# How much HCl stops growth from dichlorosilane?

**Lecturer:** Silicon grows from SiH₂Cl₂ in hydrogen, and added HCl returns silicon to the gas. We want the HCl feed pressure at which the two balance. The premises are these.

1. The gas is ideal and leaves the wafer in equilibrium with solid silicon at temperature $T$ and total pressure $P$. The solid is pure, so its activity is 1, and it takes up neither chlorine nor hydrogen.
2. Each silicon-bearing gas species $i$ has one silicon atom, $n_i$ chlorine atoms and $m_i$ hydrogen atoms, with $0\le n_i\le 4$. Its equilibrium pressure is $p_i$. SiCl₂ is one of these species.
3. HCl is the sole chlorine carrier without silicon. Its equilibrium pressure is $x=p_{\mathrm{HCl}}$.
4. Hydrogen is in excess, so its pressure $h=p_{\mathrm{H_2}}$ is held fixed, and the gas volume $V$ is taken as unchanged by the reactions.

The feed pressures are $a=N_{\mathrm{SiH_2Cl_2}}RT/V$ and $b=N_{\mathrm{HCl}}RT/V$, where $N$ is the amount fed.

**Student:** The feed molecule may break up before it reaches the wafer. What does $a$ mean then?

**Lecturer:** It counts what was fed. Each SiH₂Cl₂ brings one silicon atom and two chlorine atoms, whatever molecules they end up in. That is all the balances need.

## The two balances

**Lecturer:** Let $\Delta$ be the silicon deposited, expressed as a pressure: the amount deposited times $RT/V$. Growth means $\Delta>0$, etching means $\Delta<0$. Silicon fed is either in the gas or on the wafer:

$$a=\sum_i p_i+\Delta .$$

Chlorine stays in the gas, by premise 1:

$$2a+b=x+\sum_i n_i p_i .$$

Subtract twice the first equation from the second:

$$b=x+\sum_i (n_i-2)\,p_i-2\Delta .$$

Growth stops at $\Delta=0$, which gives

$$b_{\mathrm{crit}}=p_{\mathrm{HCl}}+\sum_i (n_i-2)\,p_i,\qquad \sum_i p_i=a .$$

**Student:** The second condition looks like an afterthought. Can't I drop it?

**Lecturer:** No. It fixes the pressures that go into the first. Without it you have one equation for two unknowns, $b$ and $x$.

**Student:** And why does the 2 appear? The wafer doesn't know which precursor I chose.

**Lecturer:** The precursor enters through the chlorine total $2a+b$. The 2 is the chlorine that the precursor has already supplied per silicon atom. A species with more than two chlorine atoms needs extra chlorine from the HCl feed, and a species with fewer gives some back.

## Is it really a threshold?

**Student:** You set $\Delta=0$. How do I know that there is growth below this HCl pressure and etching above it, and that there aren't two such points?

**Lecturer:** We need the equilibria for that. Each species forms by

$$\mathrm{Si(s)}+n_i\,\mathrm{HCl}\rightleftharpoons \mathrm{SiH}_{m_i}\mathrm{Cl}_{n_i}+\tfrac{n_i-m_i}{2}\,\mathrm{H_2}.$$

Hydrogen balances, since $m_i+(n_i-m_i)=n_i$. A negative coefficient means that H₂ is consumed. The law of mass action, with solid activity 1, gives

$$p_i=K_i\,x^{n_i}\,h^{(m_i-n_i)/2}.$$

At fixed $h$ and $T$, no $p_i$ falls when $x$ rises. So the chlorine total

$$C(x)=x+\sum_i n_i p_i(x)$$

rises strictly and continuously from $C(0)=0$ without bound. For given $a$ and $b$, the equation $C(x)=2a+b$ therefore has one solution $x$, and this $x$ rises with $b$.

The silicon total $S(x)=\sum_i p_i(x)$ also rises strictly, because it contains SiCl₂. Hence

$$\Delta=a-S(x)$$

falls strictly as $b$ rises, and it falls without bound because the SiCl₂ pressure grows without bound. If there is growth at $b=0$, then $\Delta$ passes through zero once, from growth to etching.

**Student:** That assumes the wafer can supply silicon when $\Delta$ is negative.

**Lecturer:** Yes, that is part of premise 1: solid silicon remains present.

## When SiCl₂ carries the silicon

**Lecturer:** Now let SiCl₂ be the sole silicon species in the gas. The reaction is

$$\mathrm{Si(s)}+2\,\mathrm{HCl}\rightleftharpoons \mathrm{SiCl_2}+\mathrm{H_2},\qquad K_d=\frac{p_{\mathrm{SiCl_2}}\,h}{x^2}.$$

Note the direction: $K_d$ belongs to the etching reaction. There are two gas molecules on each side, so $K_d$ is a pure number.

At the threshold the silicon condition reads $p_{\mathrm{SiCl_2}}=a$. Mass action then gives $x^2=a h/K_d$. Since $n=2$ for SiCl₂, the sum in the chlorine condition vanishes, and $b_{\mathrm{crit}}=x$. Therefore

$$b_{\mathrm{crit}}=\sqrt{\frac{a\,p_{\mathrm{H_2}}}{K_d}} .$$

At fixed temperature and hydrogen pressure, four times the precursor needs twice the HCl.

**Student:** I'd have expected proportionality. Twice the silicon to hold in the gas, twice the HCl to hold it.

**Lecturer:** If HCl were used up in holding it, the threshold would contain a term proportional to the silicon. But the precursor already brings the two chlorine atoms that SiCl₂ needs. The added HCl isn't consumed at the threshold. It is there to set the equilibrium, and its pressure enters mass action squared.

**Student:** Deposition releases HCl, though. Doesn't that count towards the threshold?

**Lecturer:** With SiCl₂ alone, our subtracted balance is $x=b+2\Delta$. Each deposited silicon atom releases two HCl molecules. At the threshold $\Delta=0$, so nothing is released and $x=b$.

We can check the threshold by solving the whole problem for any $b$. The chlorine balance is

$$x+\frac{2K_d}{h}x^2=2a+b,$$

with the positive root

$$x=\frac{h}{4K_d}\left(\sqrt{1+\frac{8K_d(2a+b)}{h}}-1\right).$$

At $b=0$ this root is positive and $\Delta=x/2>0$, so there is growth without added HCl. At $b=\sqrt{ah/K_d}$ the root is $x=b$, because then $2K_dx^2/h=2a$, and $\Delta=0$.

**Student:** How sharp is the crossing?

**Lecturer:** Differentiate both balances with respect to $b$ at fixed $a$:

$$\frac{d\Delta}{db}=-\frac{2K_dx/h}{1+4K_dx/h}.$$

At the threshold $K_dx/h=a/x=a/b_{\mathrm{crit}}$, so

$$\left.\frac{d\Delta}{db}\right|_{\mathrm{crit}}=-\frac{2a}{b_{\mathrm{crit}}+4a}.$$

The slope is negative, as the general argument requires.

## What "dominates" has to mean

**Student:** SiCl₂ won't be alone. Suppose it holds most of the silicon. Is that enough for the square root?

**Lecturer:** Let's find out. Write $b_0=\sqrt{ah/K_d}$, and let a prime mark sums over all species except SiCl₂. Their total is $\delta=\sum_i' p_i$. The silicon condition becomes

$$\frac{K_dx^2}{h}=a-\delta,\qquad\text{so}\qquad x=b_0\sqrt{1-\delta/a}.$$

Put this into the chlorine condition:

$$b_{\mathrm{crit}}=b_0\sqrt{1-\frac{\delta}{a}}+\sum_i{}'(n_i-2)\,p_i .$$

There are two corrections. The first is measured against $a$, since the other species relieve SiCl₂ of some silicon. The second is measured against $b_0$, since it is chlorine that the HCl feed must supply or is spared.

**Student:** So a small share of the silicon could still be a large share of the HCl?

**Lecturer:** Yes, if $a$ is much larger than $b_0$. We can bound the damage. For $0\le s\le1$ we have $1-\sqrt{1-s}\le s$, and $|n_i-2|\le2$. Hence

$$\left|\frac{b_{\mathrm{crit}}}{b_0}-1\right|\le\frac{\delta}{a}+\frac{2\delta}{b_0}.$$

If $a\le b_0$, the right-hand side is at most $3\delta/a$. A small $\delta/a$ is then sufficient. The condition $a\le b_0$ means $a^2\le ah/K_d$, or

$$a\le\frac{h}{K_d}.$$

For larger $a$, it is sufficient that $\delta\ll b_0$ as well.

**Student:** What if some of the silicon is in SiH₂Cl₂ itself? That isn't SiCl₂ either.

**Lecturer:** It has $n=2$ as well. Its pressure is $K_e x^2$, where $K_e$ is the constant of $\mathrm{Si(s)}+2\,\mathrm{HCl}\rightleftharpoons\mathrm{SiH_2Cl_2}$. With these two species alone, the chlorine sum still vanishes, and

$$b_{\mathrm{crit}}=\sqrt{\frac{a}{K_d/h+K_e}} .$$

The prefactor changes, but the square root of $a$ remains.

**Student:** Then give me a case where it goes.

**Lecturer:** Let SiCl₄ be the sole silicon species. Its reaction releases two H₂, so $p_{\mathrm{SiCl_4}}=K_4x^4/h^2$. The silicon condition gives $x=(ah^2/K_4)^{1/4}$, and the chlorine sum is $2a$. So

$$b_{\mathrm{crit}}=2a+\left(\frac{a h^2}{K_4}\right)^{1/4}.$$

Here your proportional term appears: every silicon atom needs two chlorine atoms beyond those the precursor brought.

**Student:** Can I move from one case to the other by feeding more precursor?

**Lecturer:** With SiCl₂ and SiCl₄ in the gas, their ratio is

$$\frac{p_{\mathrm{SiCl_4}}}{p_{\mathrm{SiCl_2}}}=\frac{K_4x^2}{K_dh}.$$

At the threshold $S(x)=a$, so $x$ rises with $a$, and the ratio rises with it. More precursor moves the threshold from the square-root form towards the SiCl₄ form.

## The price of "excess hydrogen"

**Student:** You froze the hydrogen pressure and the volume. But SiH₂Cl₂ splits into SiCl₂ and H₂, so the number of molecules grows.

**Lecturer:** With SiCl₂ alone we can do without premise 4. Feed one mole of gas containing $f$ moles of SiH₂Cl₂, $g$ moles of HCl and $1-f-g$ moles of H₂. At the threshold no silicon is deposited. The gas then holds $f$ moles of SiCl₂, $g$ moles of HCl and $1-f-g+f=1-g$ moles of H₂. The total is $1+f$.

Each equilibrium pressure is its amount times $P/(1+f)$. Mass action has two pressures above and two below, so this factor cancels:

$$K_d=\frac{f(1-g)}{g^2}.$$

The positive root of $K_dg^2+fg-f=0$ is

$$g=\frac{-f+\sqrt{f^2+4K_df}}{2K_d}.$$

The same equation can be written $g=\sqrt{f/K_d}\,\sqrt{1-g}$. Setting $h=P$ in the simple formula amounts to replacing $\sqrt{1-g}$ by 1. It therefore puts the critical HCl slightly too high when $g$ is small.

## A number at atmospheric pressure

**Student:** Then let's have a number for 1050 °C.

**Lecturer:** Take a model gas at 1050 °C, which is 1323.15 K with 0 °C at 273.15 K, and a total pressure of 1 atm. The SiH₂Cl₂ feed pressure is 10⁻⁴ atm, and we set $h=P$. The silicon species are SiCl₂, SiHCl₃ and SiCl₄. For their formation from solid silicon and HCl, with a standard pressure of 1 atm, I assume these reaction Gibbs energies at this temperature:

| Species formed | Assumed $\Delta G^\circ$ (kJ/mol) | $K=\exp(-\Delta G^\circ/RT)$ |
|---|---|---|
| SiCl₂ | −8 | 2.07 |
| SiHCl₃ | −40 | 37.9 |
| SiCl₄ | −60 | 234 |

The constants in the last column are for pressures divided by 1 atm. The first row is $K_d$.

The square-root formula gives

$b_0=$ 0.00695 atm.

**Student:** And with all three species?

**Lecturer:** Measure the pressures in atm. The silicon condition is $K_dx^2+K_3x^3+K_4x^4=a$, because $h=1$ in this unit. Its positive root is $x=$ 0.00655 atm. The pressures are then 8.89 × 10⁻⁵ atm for SiCl₂, 1.07 × 10⁻⁵ atm for SiHCl₃ and 4.31 × 10⁻⁷ atm for SiCl₄. SiCl₂ holds 88.9 percent of the silicon. The chlorine condition gives

$$b_{\mathrm{crit}}=x+p_{\mathrm{SiHCl_3}}+2p_{\mathrm{SiCl_4}},$$

which is **0.00657 atm**, or 65.7 times the precursor pressure.

**Student:** That's below the square-root value, although two of the species demand extra chlorine.

**Lecturer:** Look at the two corrections. The relief of SiCl₂ lowers $b_{\mathrm{crit}}$ by 3.98 × 10⁻⁴ atm. The extra chlorine raises it by 1.15 × 10⁻⁵ atm. The first is larger here, so the square-root formula is 5.88 percent too high for this model.

How does the threshold move when we feed more or less precursor? The plot shows the critical HCl pressure against $a$ for the three-species model and for the square-root formula, at 1050 °C and $h=P=$ 1 atm. Growth lies below the three-species curve and etching above it, while the square-root curve runs higher, by a gap that widens as $a$ increases.

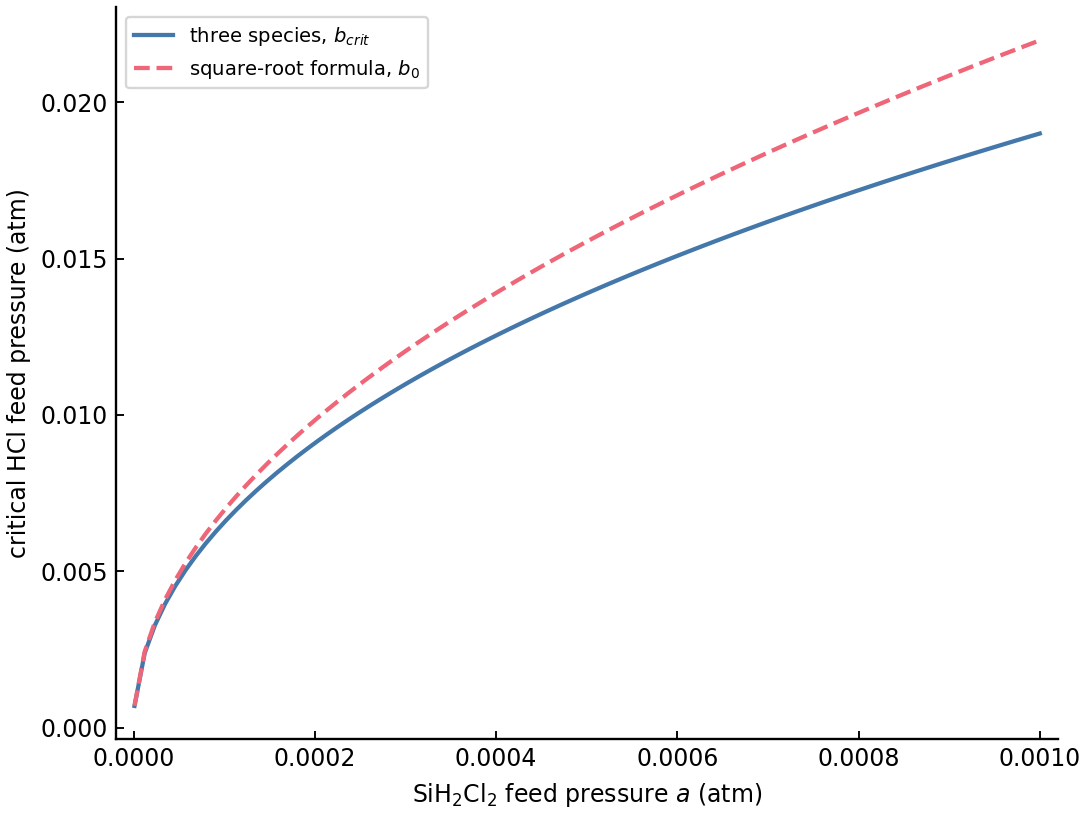

**Student:** And the frozen hydrogen?

**Lecturer:** For SiCl₂ alone, the formula for $g$ lowers the critical HCl by 0.347 percent.

**Student:** Last objection. Show me that the three-species value separates growth from etching.

**Lecturer:** Solve the chlorine balance on either side of it. With HCl at 0.9 times $b_{\mathrm{crit}}$, the model deposits 18.8 percent of the silicon fed. With HCl at 1.1 times $b_{\mathrm{crit}}$, it deposits none and removes from the wafer an amount equal to 20.8 percent of the silicon fed.